\section{Dipolar interface anisotropy from weak roughness}

\subsection{Premises and conventions}

A ferromagnetic film has uniform magnetisation $\mathbf M=M_s\mathbf m$ with $|\mathbf m|=1$. It lies between the surfaces $z=g(\mathbf x)$ and $z=t+h(\mathbf x)$, where $\mathbf x=(x,y)$. The media on both sides are non-magnetic. The profiles are smooth and periodic on a lateral cell of area $A$, and angle brackets denote the average over that cell. The origin of $z$ and the mean thickness $t$ are chosen so that $\langle h\rangle=\langle g\rangle=0$. The Fourier convention is
\begin{equation}
h(\mathbf x)=\sum_{\mathbf k\neq0}h_{\mathbf k}\,e^{i\mathbf k\cdot\mathbf x},\qquad
h_{-\mathbf k}=h_{\mathbf k}^{*},\qquad
\langle h^2\rangle=\sum_{\mathbf k}|h_{\mathbf k}|^2 ,
\label{eq:fourier}
\end{equation}
and likewise for $g$. Four premises are used:
\begin{enumerate}
\item the slopes are small, $|\nabla h|,|\nabla g|\ll1$;
\item the film is thick compared with the height excursions, $|h|,|g|\ll t$;
\item the two surfaces are uncorrelated, $\langle h(\mathbf x)\,g(\mathbf x+\mathbf r)\rangle=0$ for every $\mathbf r$;
\item each roughness is statistically isotropic in the plane.
\end{enumerate}
The energy is calculated through second order in the heights. The polar angle $\theta$ is measured from the film normal, so that $M_z=M_s\cos\theta$, and $\mathbf M_\parallel$ is the in-plane part of $\mathbf M$. A surface anisotropy $K_s$ is defined by an energy per projected area $K_s\sin^2\theta$. A positive $K_s$ therefore favours perpendicular magnetisation.

\subsection{Energy of the surface charges}

The magnetostatic energy is $\frac{\mu_0}{2}\int|\mathbf H|^2\,dV$. Since $\nabla\cdot\mathbf M=0$ inside the film, the sources of $\mathbf H$ are surface charges of density $\mathbf M\cdot\mathbf n$, with $\mathbf n$ the outward normal. The outward surface elements are $\mathbf n\,dS=(-\nabla h,1)\,d^2x$ at the top and $\mathbf n\,dS=(\nabla g,-1)\,d^2x$ at the bottom. The charges per projected area are therefore
\begin{equation}
q_1=M_z-\mathbf M_\parallel\cdot\nabla h,\qquad
q_2=-M_z+\mathbf M_\parallel\cdot\nabla g .
\label{eq:charges}
\end{equation}
Their averages are $M_z$ and $-M_z$, so the film is neutral. Let a prime denote a quantity taken at $\mathbf x+\mathbf r$. The Coulomb form of the energy per projected area is
\begin{equation}
\begin{split}
e=\frac{\mu_0}{8\pi}\int d^2r\,\Bigg[&
\left\langle\frac{q_1q_1'}{\sqrt{r^2+(h-h')^2}}\right\rangle
+\left\langle\frac{q_2q_2'}{\sqrt{r^2+(g-g')^2}}\right\rangle\\
&+2\left\langle\frac{q_1q_2'}{\sqrt{r^2+(t+h-g')^2}}\right\rangle\Bigg].
\end{split}
\label{eq:energy}
\end{equation}
The integral runs over a disc $r<\rho$, and the limit $\rho\to\infty$ is taken after the three terms have been added.

For flat surfaces the bracket reduces to $2M_z^2\,(1/r-1/\sqrt{r^2+t^2})$, and
\begin{equation}
e_0=\frac{\mu_0M_z^2}{2}\lim_{\rho\to\infty}\left[\rho-\sqrt{\rho^2+t^2}+t\right]
=\frac{\mu_0}{2}M_z^2\,t .
\label{eq:flat}
\end{equation}
This is the shape anisotropy of the flat film.

\subsection{Self-energy of one rough surface}

Write $\Delta=h(\mathbf x)-h(\mathbf x+\mathbf r)$. If $s$ is the largest slope, then $|\Delta|\le sr$. Taylor's theorem gives, for $\xi\ge0$, $0\le(1+\xi)^{-1/2}-1+\xi/2\le3\xi^2/8$. With $\xi=\Delta^2/r^2$ this becomes
\begin{equation}
\frac{1}{\sqrt{r^2+\Delta^2}}=\frac1r-\frac{\Delta^2}{2r^3}+\delta,\qquad
0\le\delta\le\frac{3\Delta^4}{8r^5}\le\frac{3s^2}{4}\,\frac{\Delta^2}{2r^3}.
\label{eq:kernel}
\end{equation}
The remainder is smaller than the retained correction by a factor of order $s^2$, at every distance $r$. This is where the small slope enters.

The product of charges is
\begin{equation}
q_1q_1'=M_z^2-M_z\,\mathbf M_\parallel\cdot(\nabla h+\nabla h')
+(\mathbf M_\parallel\cdot\nabla h)(\mathbf M_\parallel\cdot\nabla h').
\end{equation}
The middle term multiplied by $1/r$ averages to zero, because the gradient of a periodic function has zero average. Multiplied by $\Delta^2/r^3$ it is of third order in the heights. The second-order part of the top surface's self-energy is therefore
\begin{equation}
e_1=\frac{\mu_0}{8\pi}\int d^2r\left[
-\frac{M_z^2}{2r^3}\langle\Delta^2\rangle
+\frac1r\left\langle(\mathbf M_\parallel\cdot\nabla h)(\mathbf M_\parallel\cdot\nabla h')\right\rangle\right].
\label{eq:self}
\end{equation}
Insertion of the Fourier series gives
\begin{align}
\langle\Delta^2\rangle&=2\sum_{\mathbf k}|h_{\mathbf k}|^2\,[1-\cos(\mathbf k\cdot\mathbf r)],\\
\left\langle(\mathbf M_\parallel\cdot\nabla h)(\mathbf M_\parallel\cdot\nabla h')\right\rangle
&=\sum_{\mathbf k}(\mathbf M_\parallel\cdot\mathbf k)^2|h_{\mathbf k}|^2\cos(\mathbf k\cdot\mathbf r).
\end{align}

Two integrals remain. The average of $\cos(\mathbf k\cdot\mathbf r)$ over the direction of $\mathbf r$ is the Bessel function $J_0(kr)$, with $k=|\mathbf k|$. The radial integral of $J_0$ converges and equals the limit of its damped form, so that
\begin{equation}
\int d^2r\,\frac{\cos(\mathbf k\cdot\mathbf r)}{r}
=2\pi\lim_{\varepsilon\to0^+}\int_0^\infty e^{-\varepsilon r}J_0(kr)\,dr
=2\pi\lim_{\varepsilon\to0^+}\frac{1}{\sqrt{k^2+\varepsilon^2}}=\frac{2\pi}{k}.
\label{eq:int1}
\end{equation}
For the other integral, set $u=kr$ and integrate by parts with $J_0'=-J_1$. The boundary term $-(1-J_0)/u$ vanishes at both ends, and
\begin{equation}
\int d^2r\,\frac{1-\cos(\mathbf k\cdot\mathbf r)}{r^3}
=2\pi k\int_0^\infty\frac{1-J_0(u)}{u^2}\,du
=2\pi k\int_0^\infty\frac{J_1(u)}{u}\,du=2\pi k .
\label{eq:int2}
\end{equation}
The last step uses $J_1/u=J_0-J_1'$. The integral of $J_0$ is 1 by \eqref{eq:int1}, and that of $J_1'$ is zero because $J_1$ vanishes at zero and at infinity.

With \eqref{eq:int1} and \eqref{eq:int2}, equation \eqref{eq:self} becomes
\begin{equation}
e_1=\frac{\mu_0}{4}\sum_{\mathbf k}|h_{\mathbf k}|^2
\left[\frac{(\mathbf M_\parallel\cdot\mathbf k)^2}{k}-k\,M_z^2\right].
\label{eq:e1}
\end{equation}
The first term is the energy of the charges that an in-plane magnetisation creates on the slopes. The second is the energy that a perpendicular magnetisation gains because its like charges move apart when the surface is corrugated. The self-energy of the bottom surface, $e_2$, has the same form with $g_{\mathbf k}$ in place of $h_{\mathbf k}$, since \eqref{eq:self} is unchanged when all charges reverse sign.

\subsection{Mutual energy of the two surfaces}

Let $G(r,\zeta)=(r^2+\zeta^2)^{-1/2}$. Because the height excursions are small compared with $t$, the kernel of the mutual term can be expanded about $\zeta=t$:
\begin{equation}
G(r,t+h-g')\simeq G+(h-g')\,\partial_tG+\tfrac12(h-g')^2\,\partial_t^2G .
\end{equation}
It multiplies
\begin{equation}
q_1q_2'=-M_z^2+M_z\,\mathbf M_\parallel\cdot(\nabla h+\nabla g')
-(\mathbf M_\parallel\cdot\nabla h)(\mathbf M_\parallel\cdot\nabla g').
\end{equation}
All first-order terms average to zero. Every second-order term that contains one factor from each surface vanishes because the surfaces are uncorrelated. Terms with $h\nabla h=\frac12\nabla h^2$ or $g'\nabla g'=\frac12\nabla g'^2$ are gradients of periodic functions and also average to zero. What is left is
\begin{equation}
-\frac{M_z^2}{2}\left(\langle h^2\rangle+\langle g^2\rangle\right)\int d^2r\,\partial_t^2G(r,t).
\end{equation}
On the disc of radius $\rho$ this integral is
\begin{equation}
2\pi\,\frac{\partial^2}{\partial t^2}\left(\sqrt{\rho^2+t^2}-t\right)
=\frac{2\pi\rho^2}{(\rho^2+t^2)^{3/2}}\;\longrightarrow\;0
\qquad(\rho\to\infty).
\label{eq:mutual}
\end{equation}
The mutual energy thus has no second-order part, and the roughness energies of the two surfaces add: $e=e_0+e_1+e_2$.

\subsection{Isotropic roughness}

Define for the top surface the length
\begin{equation}
S=\sum_{\mathbf k}|\mathbf k|\,|h_{\mathbf k}|^2 .
\label{eq:S}
\end{equation}
In-plane isotropy means that the symmetric tensor $\sum_{\mathbf k}k_ik_j|h_{\mathbf k}|^2/k$ is proportional to $\delta_{ij}$. Its trace is $S$, so it equals $\frac12S\,\delta_{ij}$. Equation \eqref{eq:e1} then gives
\begin{equation}
e_1=\frac{\mu_0M_s^2S}{4}\left(\tfrac12\sin^2\theta-\cos^2\theta\right)
=-\frac{\mu_0M_s^2S}{4}+\frac38\,\mu_0M_s^2S\,\sin^2\theta .
\end{equation}
The first term does not depend on direction. The second identifies the surface anisotropy,
\begin{equation}
\boxed{\,K_s=\frac38\,\mu_0M_s^2\sum_{\mathbf k}|\mathbf k|\,|h_{\mathbf k}|^2\,}
\label{eq:Ks}
\end{equation}
which is positive for any non-flat profile that meets the premises. With $K_{s,1}$ and $K_{s,2}$ for the two surfaces, the total energy is
\begin{equation}
e=\text{const}-\left(\frac{\mu_0M_s^2t}{2}-K_{s,1}-K_{s,2}\right)\sin^2\theta .
\label{eq:total}
\end{equation}
Roughness reduces the in-plane preference of the flat film.

A sum rule confirms the relative weight of the two terms in \eqref{eq:e1}. Let $\chi$ be 1 inside the film and 0 outside, and let $\nabla^2w=\chi$. For magnetisation along axis $i$ the potential $\phi_i=M_s\partial_iw$ satisfies $\nabla^2\phi_i=\nabla\cdot\mathbf M$, and the field is $\mathbf H_i=-\nabla\phi_i$. Inside the film the components along the respective magnetisations add up to $-M_s\nabla^2w=-M_s$. Since the energy is also $-\frac{\mu_0}{2}\int\mathbf M\cdot\mathbf H\,dV$, the energies for the three axes sum to $\frac12\mu_0M_s^2t$ per area. The flat film already supplies this amount through \eqref{eq:flat}, so the roughness terms for the three axes must cancel. In \eqref{eq:e1} they do, because $(k_x^2+k_y^2)/k-k=0$.

\subsection{Gaussian height correlations}

For a large cell, $A|h_{\mathbf k}|^2$ becomes the spectral density $W(k)$, the Fourier transform of $C(r)=\langle h(\mathbf x)h(\mathbf x+\mathbf r)\rangle$, and $\sum_{\mathbf k}|h_{\mathbf k}|^2$ becomes $\int W\,d^2k/(2\pi)^2$. Take root-mean-square height $\sigma$ and correlation length $\ell$ in
\begin{equation}
C(r)=\sigma^2e^{-r^2/2\ell^2},\qquad
W(k)=2\pi\sigma^2\ell^2e^{-k^2\ell^2/2}.
\end{equation}
The sum in \eqref{eq:S} and the mean square slope are
\begin{align}
S&=\sigma^2\ell^2\int_0^\infty k^2e^{-k^2\ell^2/2}\,dk
=\sqrt{\frac{\pi}{2}}\,\frac{\sigma^2}{\ell},\label{eq:SG}\\
\langle|\nabla h|^2\rangle&=\sigma^2\ell^2\int_0^\infty k^3e^{-k^2\ell^2/2}\,dk
=\frac{2\sigma^2}{\ell^2}.\label{eq:slope}
\end{align}
Equation \eqref{eq:Ks} becomes
\begin{equation}
K_s=\frac38\sqrt{\frac{\pi}{2}}\;\mu_0M_s^2\,\frac{\sigma^2}{\ell}.
\label{eq:KG}
\end{equation}
At fixed $\sigma$, halving the correlation length doubles the anisotropy.

\subsection{Illustration: a model Fe film on stepped MgO}

The model film is body-centred cubic Fe with a flat top surface, so the uncorrelated premise holds and $K_s$ comes from the interface alone. The MgO is taken as non-magnetic. Its steps are assumed to run in all in-plane directions and to be smoothed laterally, so that the interface profile has small slopes and the Gaussian correlation above. The assumed parameters are $\sigma=$ 0.3 nm, $\ell=$ 5 nm and a mean thickness $t=$ 20 nm.

The magnetisation is set equal to the density of spin moments. The moment is 2.13 $\mu_{\mathrm B}$ per atom (compiled value, Ekholm 2018), and the cubic lattice parameter is assumed to be $a=$ 0.29 nm. With two atoms per cubic cell,
\begin{equation}
M_s=\frac{2\times\text{moment per atom}}{a^3},
\end{equation}
which gives $M_s=$ 1620 kA/m. Equation \eqref{eq:slope} gives a root-mean-square slope of 0.0849, and \eqref{eq:SG} gives $S=$ 0.0226 nm. The interface anisotropy of the model follows from \eqref{eq:KG}:
\begin{equation}
K_s=\text{0.0279}\ \mathrm{mJ/m^2}.
\end{equation}
The flat-film term $\frac12\mu_0M_s^2t$ is 33.0 mJ/m$^2$. The roughness thus cancels 0.0846 per cent of the shape anisotropy. Since $K_s$ is the smaller of the two, the bracket in \eqref{eq:total} is positive, and the dipolar energy of this model film is lowest for in-plane magnetisation.

The plot below shows $K_s$ from \eqref{eq:KG} against the correlation length for three root-mean-square heights, with $M_s$ fixed at 1620 kA/m. Each curve falls as $1/\ell$, and at a given $\ell$ the anisotropy grows as $\sigma^2$. The model interface is the left end of the uppermost curve.

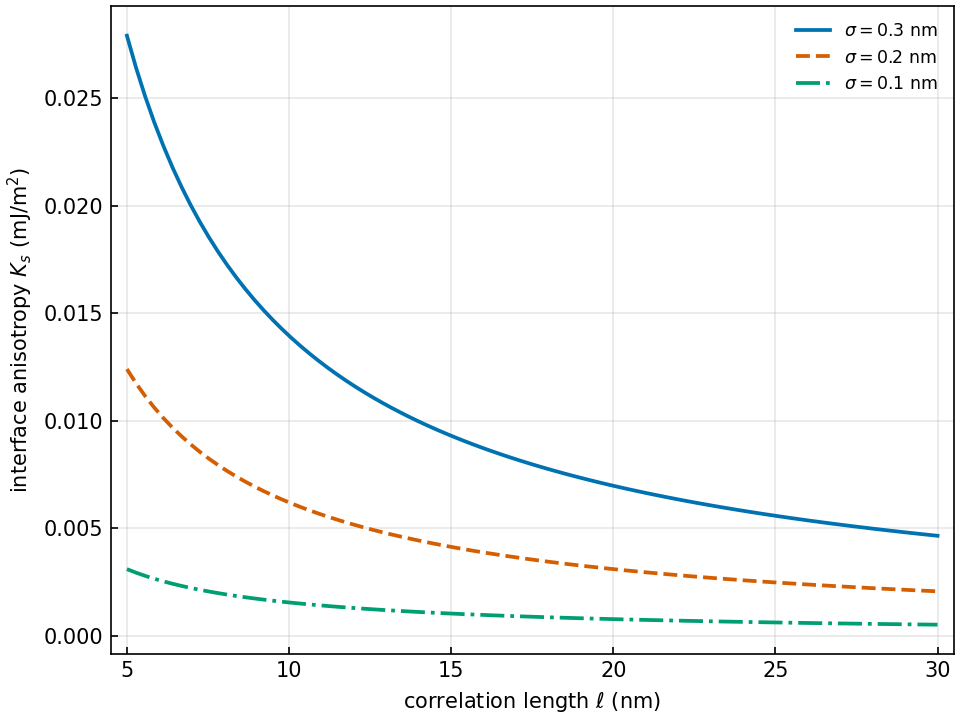

